Methane–hydrogen threshold between graphene growth and etching

A copper foil lies in a hot, low-pressure mixture of methane and hydrogen. Methane can leave carbon on the foil, and hydrogen can carry carbon away again. This guide derives the partial pressures at which the allowed direction reverses. At each "Pause", cover the lines below and write down your own prediction before reading on.

1. PREMISES AND CONVENTIONS

Carbon passes between gas and film by one net reaction:

  CH₄ ⇌ C(graphene) + 2 H₂

Read from left to right, it is growth. Read from right to left, it is etching. The derivation rests on four premises.

(a) The gas is an ideal mixture of methane, hydrogen and, if wanted, argon. It has the same temperature T as the foil and the film.

(b) The reaction above is the sole net route for carbon. After each net event the copper and the species on its surface are back in their earlier state, so they add nothing to the balance.

(c) Each carbon atom added to the film raises the film's Gibbs energy by the same amount, μ_gr(T). This amount includes the attachment of graphene to copper. Edge energies are left out, and the volume of the film is set to zero, so μ_gr does not depend on pressure.

(d) Heater and gas flow hold T and the partial pressures at the film constant. Section 8 replaces this premise by a sealed volume.

Conventions: k is the Boltzmann constant, and all energies are per reaction event, which means per carbon atom. The standard pressure is p° = 1 bar. The partial pressures at the film are p_M for methane and p_H for hydrogen, and their relative values are

  a_M = p_M/p°,  a_H = p_H/p°.

The net rate J counts carbon atoms joining the film per unit time. Growth has J > 0 and etching has J < 0.

2. THE CHEMICAL POTENTIAL OF EACH GAS

The Helmholtz energy of an ideal mixture in a volume V is a sum over its species i:

  A = Σ N_i [φ_i(T) + kT (ln(N_i v₀/V) − 1)].

Here N_i is the number of molecules, v₀ is a fixed reference volume, and φ_i(T) collects everything that depends on temperature alone.

Pause. The chemical potential is μ_i = ∂A/∂N_i at fixed T, V and other numbers. What happens to the −1 in the bracket?

The derivative of N_i ln(N_i v₀/V) is ln(N_i v₀/V) + 1. The +1 cancels the −1, which leaves

  μ_i = φ_i(T) + kT ln(N_i v₀/V).

The ideal gas law for one species, p_i = N_i kT/V, turns the argument of the logarithm into a product:

  N_i v₀/V = (p_i/p°) · (p° v₀/kT).

The second factor depends on temperature alone, so its logarithm joins φ_i:

  μ_i = μ_i°(T) + kT ln(p_i/p°),
  μ_i°(T) = φ_i(T) + kT ln(p° v₀/kT).

The potential of methane contains p_M but not p_H or the pressure of argon. The same holds for hydrogen with its own pressure.

3. THE DRIVING FORCE AND ITS SIGN

Take the film together with a small parcel of gas next to it, at fixed temperature and fixed total pressure. Let dn carbon atoms join the film. The reaction fixes the other changes:

  methane: −dn,  hydrogen: +2 dn,  carbon in graphene: +dn.

The Gibbs energy changes by the sum of each potential times its change in number:

  dG = (μ_gr + 2μ_H − μ_M) dn.

The partial pressures in the parcel shift in proportion to dn. Their effect on G is of second order in dn and drops out of this differential.

Define the carbon driving force as

  Δμ = μ_M − 2μ_H − μ_gr,

so that dG = −Δμ dn.

Pause. The second law says that a spontaneous change at fixed temperature and total pressure lowers G. Which sign must Δμ have during growth?

Growth means dn > 0. A negative dG then requires Δμ > 0. Etching means dn < 0, and a negative dG then requires Δμ < 0. Both cases fit into one line:

  J Δμ > 0 whenever J ≠ 0.

The combination μ_M − 2μ_H is the chemical potential of carbon in the gas: what a carbon atom brings when methane gives it up and two hydrogen molecules are released. Growth takes carbon from a higher potential in the gas to a lower one in the film.

4. BRINGING IN THE EQUILIBRIUM CONSTANT

Insert the gas potentials of section 2 into Δμ:

  Δμ = [μ_M° − 2μ_H° − μ_gr] + kT ln a_M − 2kT ln a_H.

The bracket is the negative of the standard Gibbs energy of the reaction,

  ΔG° = μ_gr + 2μ_H° − μ_M°.

The equilibrium constant is defined by

  K = exp(−ΔG°/kT), so that −ΔG° = kT ln K.

Pause. Combine the three logarithms. Where does the square go?

The factor 2 in front of ln a_H becomes an exponent, and the minus sign puts a_H² in the denominator:

  Δμ = kT ln(K a_M/a_H²).

The square comes from the two hydrogen molecules released per carbon atom.

To check the direction of K, set Δμ = 0. This gives a_H²/a_M = K: products over reactants for the reaction as written, with graphene contributing no pressure factor. Had the reaction been written in reverse, its constant would be 1/K.

5. THE THRESHOLD

The logarithm is positive when its argument exceeds 1. It is convenient to name that argument the saturation ratio:

  S = K a_M/a_H²,  Δμ = kT ln S.

Three cases follow:

  S > 1: growth is allowed and etching is forbidden.
  S = 1: gas and film are in equilibrium, J = 0.
  S < 1: etching is allowed and growth is forbidden.

Graphene therefore grows only if a_M > a_H²/K. With the standard pressure written out, the threshold methane pressure is

  p_M* = p_H²/(K p°),

and growth requires p_M > p_M*. The factor p° is needed for the units: K is a pure number, so p_H²/K alone would be a pressure squared.

Pause. Suppose p_M is fixed instead. At which hydrogen pressure does the direction reverse?

Solve S = 1 for p_H and keep the positive root:

  p_H* = √(K p° p_M).

Growth requires p_H < p_H*.

The condition is necessary but not sufficient. The inequality J Δμ > 0 applies when J ≠ 0, and it contains no statement about the size of J. A gas with S > 1 may leave the film unchanged if the reaction has no path fast enough to proceed.

The attachment to copper enters through μ_gr. If stronger attachment lowers μ_gr by an energy w, then ΔG° falls by w, K is multiplied by exp(w/kT), and the threshold p_M* is divided by the same factor.

6. WHAT DILUTION AND TOTAL PRESSURE DO

Pause. Argon is added at fixed total pressure, so that p_M and p_H both shrink to half. Argon takes no part in the reaction. Does S change?

Let both partial pressures be multiplied by a factor λ. Then

  S → K λa_M/(λ²a_H²) = S/λ.

For λ = 1/2 the saturation ratio doubles. Dilution moves the gas toward growth, because the reaction turns one gas molecule into two. Pumping the mixture down at fixed composition has the same effect.

Now take methane and hydrogen without argon, at total pressure P and with methane mole fraction x. Then p_M = xP and p_H = (1 − x)P. With the abbreviation b = P/(K p°),

  S = x/[b(1 − x)²].

The derivative of x/(1 − x)² is (1 + x)/(1 − x)³, which is positive for 0 ≤ x < 1. Raising the methane fraction therefore raises S, and growth lies above the threshold fraction x*. The condition S = 1 gives

  b x² − (1 + 2b) x + b = 0.

Pause. The quadratic has two roots. Which one is a mole fraction?

The discriminant is (1 + 2b)² − 4b² = 1 + 4b, so the roots are real and different. Their product is 1 and their sum is positive, so one lies below 1 and the other above it. The smaller one is the threshold:

  x* = [1 + 2b − √(1 + 4b)]/(2b) = 2b/[1 + 2b + √(1 + 4b)].

The second form follows on multiplying numerator and denominator by 1 + 2b + √(1 + 4b). As b tends to zero, its denominator tends to 2, so x*/b tends to 1. In this limit the threshold fraction is proportional to the total pressure.

7. WHAT TEMPERATURE DOES

Add a premise for this section: over the temperature interval considered, the standard reaction enthalpy h and the standard reaction entropy s k are constant. Here s is a pure number. Then

  ΔG° = h − s kT,
  ln K = s − h/(kT).

The threshold at fixed hydrogen pressure becomes

  p_M*(T) = (p_H²/p°) exp[h/(kT) − s].

Pause. For a reaction that takes up heat, h > 0, does cooling raise or lower the threshold?

Differentiate the logarithm at fixed p_H:

  ∂ ln p_M*/∂T = −h/(kT²).

For h > 0 the threshold falls on heating and rises on cooling. Between two temperatures T₁ and T₂ the ratio is

  p_M*(T₂)/p_M*(T₁) = exp[(h/k)(1/T₂ − 1/T₁)].

The entropy number s cancels from this ratio, and so does the hydrogen pressure. A gas close above the threshold can therefore pass to the etching side during cooling, with no change in its composition.

8. A SEALED POCKET OF GAS

The threshold refers to the pressures at the film. To see how the reaction itself shifts them, replace premise (d): a pocket of gas with fixed volume and fixed temperature touches the film, and no gas enters or leaves.

Each growth event removes one methane molecule and adds two hydrogen molecules. The sum

  H = a_H + 2a_M

is therefore constant. It is the relative hydrogen pressure that would result if all the methane were converted.

At fixed temperature and volume the Helmholtz energy takes over the role of G. The film has zero volume, so its change per carbon atom is again μ_gr, and dA = −Δμ dn. The sign rule of section 3 is unchanged.

Pause. Growth in the pocket uses methane and makes hydrogen. Does S rise or fall, and where does growth stop?

S falls on both counts. The allowed change ends at S = 1. Call the relative methane pressure there r. The hydrogen balance gives a_H = H − 2r, so

  K r = (H − 2r)²,
  4r² − (K + 4H) r + H² = 0.

The product of the roots is H²/4, and the discriminant (K + 4H)² − 16H² = K² + 8KH is positive. The smaller root therefore lies below H/2, where the hydrogen pressure is positive:

  r = 2H²/[K + 4H + √(K² + 8KH)].

If a_M starts above r, growth is allowed and lowers it. If a_M starts below r, etching is allowed and raises it, as long as graphene remains. From either side the allowed direction leads toward r, and r depends on K and H but not on how H was first divided between the two gases.

9. NUMERICAL ILLUSTRATION: COPPER FOIL AT 1035 °C

The foil temperature is T = (1035 + 273.15) K = 1308.15 K. The gas at the film contains hydrogen at p_H = 20 Pa and methane at p_M = 1 Pa. The model uses an assumed reaction enthalpy h = 0.9 eV per carbon atom and an assumed entropy number s = 13. All results below are those of this model.

Equilibrium constant. The thermal energy is kT = 0.113 eV. The standard Gibbs energy is ΔG° = h − s kT = −0.565 eV, and K = exp(−ΔG°/kT) = 151.

Pause. Hydrogen has the higher pressure of the two gases. Does that put the foil on the etching side?

Threshold. The methane pressure needed is

  p_M* = p_H²/(K p°) = 2.65 × 10⁻⁵ Pa.

The methane pressure of 1 Pa lies above it, so growth is allowed. The comparison that decides is p_M with p_H²/(K p°), not p_M with p_H.

Driving force. The saturation ratio is S = 3.77 × 10⁴, and

  Δμ = kT ln S = 1.19 eV per carbon atom.

Hydrogen limit. With methane kept at 1 Pa, the direction reverses at p_H* = √(K p° p_M) = 3880 Pa.

Threshold fraction. For methane and hydrogen alone at the same total pressure of 21 Pa, the threshold mole fraction of methane is x* = 1.39 × 10⁻⁶.

Sealed pocket. If this gas were shut in against the film, growth would be allowed until the methane pressure had fallen to r p° = 3.21 × 10⁻⁵ Pa. This exceeds p_M* above, because the converted methane has added hydrogen.

Cooling. Lowering the foil temperature by 100 K at fixed hydrogen pressure multiplies p_M* by 1.94.

Methane shut off. Return to 1035 °C with hydrogen still at 20 Pa, and let the methane pressure at the film drop to 10⁻⁵ Pa. The driving force becomes

  Δμ = −0.110 eV per carbon atom.

Its sign is negative: growth is forbidden, and hydrogen is allowed to etch the graphene.

The methane pressure p_M at the film is plotted against the hydrogen pressure p_H for a foil at 1035 °C, with h = 0.9 eV and s = 13; growth is allowed above the threshold curve p_M* and etching below it. Both marked gases have p_H = 20 Pa and lie below the line of equal pressures, yet the one with p_M = 1 Pa is on the growth side of the threshold and the one left after the methane is shut off is on the etching side.

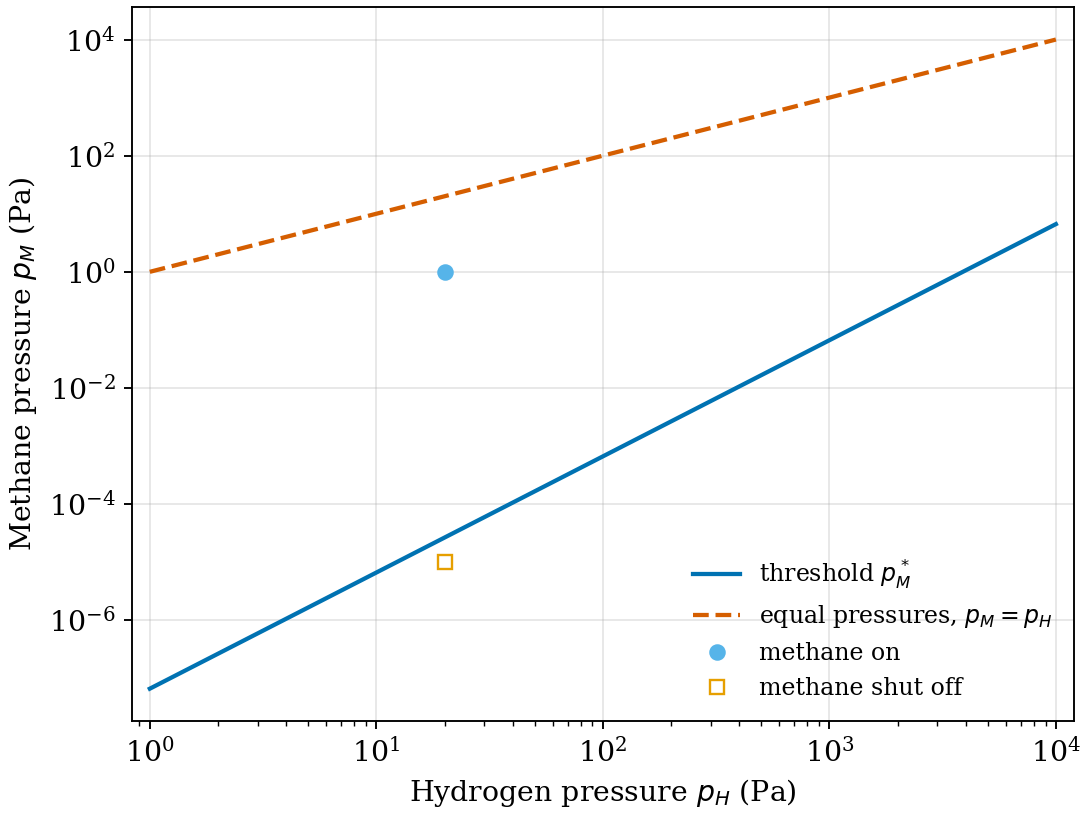

